# Appendix: Separating oxide charge from interface-trap charge at midgap

Stress on a gate stack can add charge in the oxide and traps at the interface, and both move the threshold voltage. The problems below derive how two voltage shifts, one at midgap and one at threshold, separate the contributions. They then compute the error that arises when the traps are not neutral at midgap, and apply the result to a germanium p-channel transistor.

**Conventions.** The elementary charge is $q>0$. Charges $Q$ and the oxide capacitance $C_{ox}$ are per unit area. The surface potential $\psi_s$ is the potential of the semiconductor surface relative to the neutral bulk, so $\psi_s>0$ bends the bands downward. Source and body are at the same potential. The intrinsic level $E_i$ is taken at the centre of the gap $E_g$, and $g=E_g/2$. The Fermi level at the surface is described by

$$u = E_F-E_i(\text{surface}).$$

The Fermi potential $\phi_F>0$ is the magnitude of $(E_F-E_i)/q$ in the bulk. "Midgap" means $u=0$. "Threshold" means $|\psi_s|=2\phi_F$ in the direction of inversion. The symbol $\Delta$ denotes the value after stress minus the value before.

## Problem 1. Gate voltage shift at fixed surface potential

An oxide of thickness $t$ and permittivity $\varepsilon$ extends from the gate at $x=0$ to the semiconductor at $x=t$. It contains a charge density $\rho(x)$. The interface traps hold the charge $Q_{it}$ and the semiconductor holds $Q_s(\psi_s)$. Find the gate voltage, and its shift when $\rho$ and $Q_{it}$ change.

**Solution.** Gauss's law, with zero field deep in the semiconductor, gives the oxide field

$$\varepsilon\,\mathcal E(x) = -(Q_s+Q_{it})-\int_x^t\rho(x')\,dx'.$$

The oxide voltage is the integral of $\mathcal E$ from gate to interface. Exchanging the order of the double integral gives

$$\int_0^t\!dx\int_x^t\rho(x')\,dx'=\int_0^t x\,\rho(x)\,dx .$$

With $C_{ox}=\varepsilon/t$ and the effective oxide charge $Q_{ot}=\int_0^t (x/t)\,\rho\,dx$, the gate voltage is

$$V_G=\phi_{ms}+\psi_s-\frac{Q_s(\psi_s)+Q_{ot}+Q_{it}}{C_{ox}},$$

where $\phi_{ms}$ is the work-function difference divided by $q$. Let the stress leave $\phi_{ms}$, $C_{ox}$ and the doping unchanged. At the same $\psi_s$ before and after, $Q_s$ cancels:

$$\Delta V_G(\psi_s)=-\frac{\Delta Q_{ot}+\Delta Q_{it}(\psi_s)}{C_{ox}}. \tag{1}$$

The oxide charge is taken as fixed during the voltage sweep. Its term is therefore the same at every $\psi_s$, while the trap term varies with the position of the Fermi level.

## Problem 2. Charge in the interface traps

Traps of uniform density $D_{it}$, per area and energy, fill the gap. Those below the neutrality level $E_0$ are donor-like: neutral when filled and $+q$ when empty. Those above $E_0$ are acceptor-like: neutral when empty and $-q$ when filled. The traps are in equilibrium with the surface, and their occupation is the Fermi function $f$ with degeneracy factor one. Find $Q_{it}(u)$.

**Solution.** Measure energy $E$ from $E_i$ at the surface and write $E_0=E_i-\delta$, so that $\delta>0$ places the neutrality level below midgap. Adding empty donors and filled acceptors gives

$$Q_{it}=qD_{it}\left[\int_{-g}^{-\delta}(1-f)\,dE-\int_{-\delta}^{g}f\,dE\right]
=qD_{it}\left[g-\delta-\int_{-g}^{g}f\,dE\right].$$

An antiderivative of $f=1/(1+e^{(E-u)/kT})$ is $-kT\ln(1+e^{(u-E)/kT})$. Inserting the limits and extracting the large exponential yields

$$Q_{it}(u)=-qD_{it}\,[\,u+\delta+r(u)\,],\qquad
r(u)=kT\ln\frac{1+e^{-(g+u)/kT}}{1+e^{-(g-u)/kT}}. \tag{2}$$

The function $r$ is odd, so $r(0)=0$: thermal smearing does not alter the charge at midgap. Since $\ln(1+y)<y$ for $y>0$,

$$|r(u)|<kT\,e^{-(g-|u|)/kT}\qquad (0<|u|<g). \tag{3}$$

Setting $r=0$ is equivalent to filling all traps below the Fermi level and emptying all traps above it. This step filling is used in Problems 3 and 4, and the value of $r$ is computed in Problem 5.

## Problem 3. Traps neutral at midgap

Let $\delta=0$, and let the stress raise the trap density uniformly by $\Delta D_{it}$. Find the shifts at midgap and at threshold for both channel types.

**Solution.** At midgap $u=0$, and equation (2) gives $\Delta Q_{it}=0$. Equation (1) becomes

$$\Delta V_{mg}=-\frac{\Delta Q_{ot}}{C_{ox}}. \tag{4}$$

An n-channel device has a p-type body, for which $u=q(\psi_s-\phi_F)$. Threshold at $\psi_s=2\phi_F$ means $u=+q\phi_F$. A p-channel device has an n-type body, for which $u=q(\psi_s+\phi_F)$. Threshold at $\psi_s=-2\phi_F$ means $u=-q\phi_F$. The added trap charge at threshold is therefore $\mp q^2\Delta D_{it}\phi_F$, and subtracting the midgap shift gives

$$\Delta V_T-\Delta V_{mg}=\pm\frac{q^2\,\Delta D_{it}\,\phi_F}{C_{ox}}, \tag{5}$$

with the upper sign for n-channel and the lower sign for p-channel devices. The n-channel threshold is reached with acceptors filled, which requires a more positive gate voltage. The p-channel threshold is reached with donors empty, which requires a more negative one.

## Problem 4. Neutrality level away from midgap

Let $\delta\neq0$ in a p-channel device. Find the error made by equation (4), and recover $\Delta Q_{ot}$ from the two measured shifts.

**Solution.** With step filling, equation (2) gives $\Delta Q_{it}=-q\Delta D_{it}\,\delta$ at midgap and $-q\Delta D_{it}(\delta-q\phi_F)$ at threshold. Hence

$$\Delta V_{mg}=\frac{-\Delta Q_{ot}+q\Delta D_{it}\,\delta}{C_{ox}},\qquad
\Delta V_T=\frac{-\Delta Q_{ot}+q\Delta D_{it}(\delta-q\phi_F)}{C_{ox}}.$$

In the difference $S=\Delta V_T-\Delta V_{mg}$ the neutrality level cancels:

$$S=-\frac{q^2\Delta D_{it}\phi_F}{C_{ox}} .$$

Equation (5) thus still yields the correct $\Delta D_{it}$. The oxide charge inferred from equation (4) is wrong:

$$Q_{app}=-C_{ox}\Delta V_{mg}=\Delta Q_{ot}-q\,\Delta D_{it}\,\delta. \tag{6}$$

For $\delta>0$ and $\Delta D_{it}>0$, filled acceptors between $E_0$ and midgap are counted as negative oxide charge. Eliminating $\Delta D_{it}$ with $S$ gives the corrected value

$$\Delta Q_{ot}=-C_{ox}\left[\Delta V_{mg}+\frac{\delta}{q\phi_F}\,S\right]. \tag{7}$$

The part of the threshold shift caused by the traps is

$$\Delta V_{it}=\frac{q\Delta D_{it}(\delta-q\phi_F)}{C_{ox}}=S\left(1-\frac{\delta}{q\phi_F}\right), \tag{8}$$

whereas the analysis with $\delta=0$ assigns $S$ to it. For $\delta>q\phi_F$ the two have opposite signs.

## Problem 5. Energies in a germanium p-channel device

A model transistor has an n-type germanium body with a net donor density $N_D$ of 10¹⁷ cm$^{-3}$ at 300 K. The compiled gap of germanium is 0.66 eV at this temperature (Wing 2021). Both bands are given the same assumed effective density of states $N$ of 8 × 10¹⁸ cm$^{-3}$, which places $E_i$ at the centre of the gap. The neutrality level is assumed to lie 0.08 eV above the valence band edge $E_v$. Find $\phi_F$, $\delta$ and the thermal correction $r$ at threshold.

**Solution.** Boltzmann statistics give $n_i=N e^{-g/kT}$, which is 2.29 × 10¹³ cm$^{-3}$ in this model. With all donors ionised, bulk neutrality reads

$$n_i e^{q\phi_F/kT}-n_i e^{-q\phi_F/kT}=N_D
\quad\Rightarrow\quad
\phi_F=\frac{kT}{q}\,\mathrm{asinh}\frac{N_D}{2n_i}.$$

The energies that enter the separation are:

| Quantity | Value (eV) |
|---|---|
| $q\phi_F$, midgap to Fermi level at threshold | 0.217 |
| $\delta=g-(E_0-E_v)$, midgap to neutrality level | 0.250 |
| $g-q\phi_F$, Fermi level at threshold above $E_v$ | 0.113 |

Since $\delta>q\phi_F$, the surface Fermi level remains above $E_0$ throughout the sweep from midgap to threshold. The added traps therefore carry net negative charge at both points.

At threshold, $u=-q\phi_F$ and equation (2) gives $r$ = 0.321 meV. This is less than one hundredth of $q\phi_F$, so step filling is used for the extraction in Problem 6.

## Problem 6. Oxide charge and trap charge in the germanium device

The gate dielectric of the model transistor has a thickness of 5 nm and an assumed relative permittivity of 10. After stress, the gate voltage at midgap has moved by −20.0 mV and the threshold voltage by −40.0 mV. The stress has added a uniform trap density. Separate the two contributions, first with $\delta=0$ and then with the neutrality level of Problem 5.

**Solution.** The capacitance per area, divided by $q$, is 1.11 × 10¹³ cm$^{-2}$ V$^{-1}$. The difference of the shifts is $S$ = −20.0 mV. Both analyses give the same added trap density,

$$\Delta D_{it}=-\frac{C_{ox}S}{q^2\phi_F},$$

which equals 1.02 × 10¹² cm$^{-2}$ eV$^{-1}$. The remaining quantities follow from equations (4), (7) and (8):

| Quantity | Traps neutral at midgap | Neutrality level near $E_v$ |
|---|---|---|
| $\Delta Q_{ot}/q$ (cm$^{-2}$) | 2.21 × 10¹¹ | 4.76 × 10¹¹ |
| Oxide part of $\Delta V_T$ (mV) | -20.0 | -43.1 |
| Trap part of $\Delta V_T$ (mV) | -20.0 | 3.1 |
| Sum (mV) | -40.0 | -40.0 |

Both columns reproduce the measured threshold shift, so the sum cannot reveal the error. The midgap assumption misses more than half of the oxide charge: the corrected value is larger by a factor of 2.15. It also gives the trap contribution the wrong sign. In this model the added traps move the threshold slightly toward positive gate voltage, and the oxide charge accounts for the whole negative shift.

**Check with thermal occupation.** Inserting the extracted $\Delta Q_{ot}$ and $\Delta D_{it}$ into equations (1) and (2) with $r$ retained returns a midgap shift of −20.00 mV and a threshold shift of −39.97 mV.

**Dependence on the neutrality level.** Equation (6) gives $\Delta Q_{ot}=Q_{app}+q\Delta D_{it}\delta$ with $Q_{app}$ and $\Delta D_{it}$ fixed by the readings. Raising the assumed $E_0$ by 10 meV lowers $\delta$ by the same amount, and so lowers the inferred $\Delta Q_{ot}/q$ by 1.02 × 10¹⁰ cm$^{-2}$.

How does the division of the threshold shift between oxide charge and traps depend on the assumed neutrality level? The plot shows both parts, from equations (7) and (8), for $E_0$ between the valence band edge and midgap, with $\phi_F$ and the measured shifts $\Delta V_{mg}$ = -20.0 mV and $\Delta V_T$ = -40.0 mV held fixed. The trap part changes sign where $E_0$ meets the Fermi level at threshold, 0.113 eV above $E_v$, and there the oxide part equals the whole measured shift.

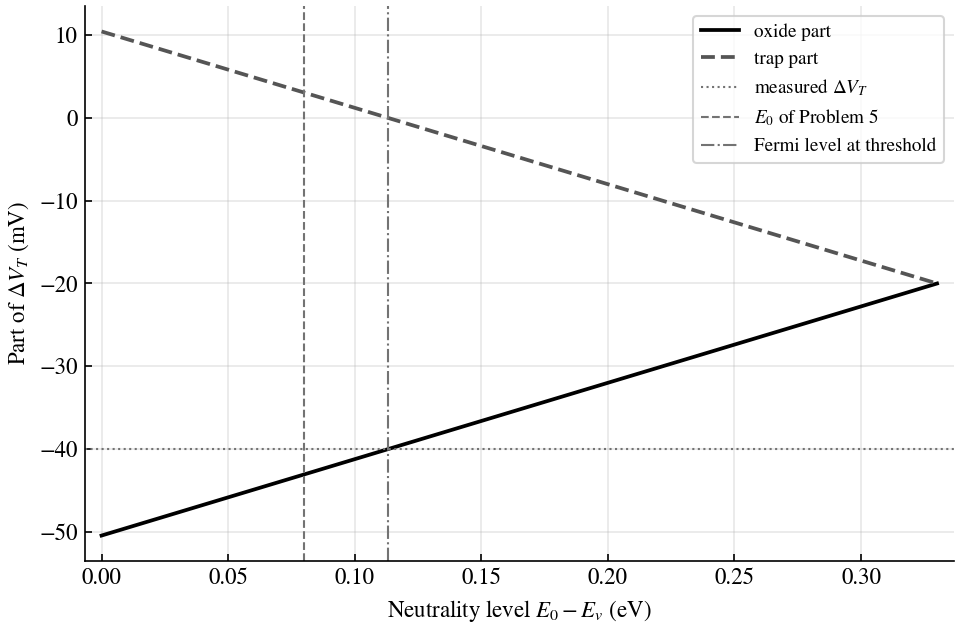

**Dependence on uniformity.** Equation (2) and its thermal correction $r$ were derived for a uniform density. For an added density that varies with energy, step filling is a separate assumption. Under it, the product $\Delta D_{it}(\delta-q\phi_F)$ at threshold is replaced by an integral:

$$\Delta Q_{ot}=-C_{ox}\Delta V_T+q\int_{-\delta}^{-q\phi_F}\Delta D_{it}(E)\,dE. \tag{9}$$

In this step-filling limit, the trap density enters only between the neutrality level and the Fermi level at threshold, an interval of 33.3 meV here. If $E_0$ coincides with the Fermi level at threshold, the integral in equation (9) vanishes and $\Delta V_T=-\Delta Q_{ot}/C_{ox}$. The threshold then takes the role that midgap has in equation (4).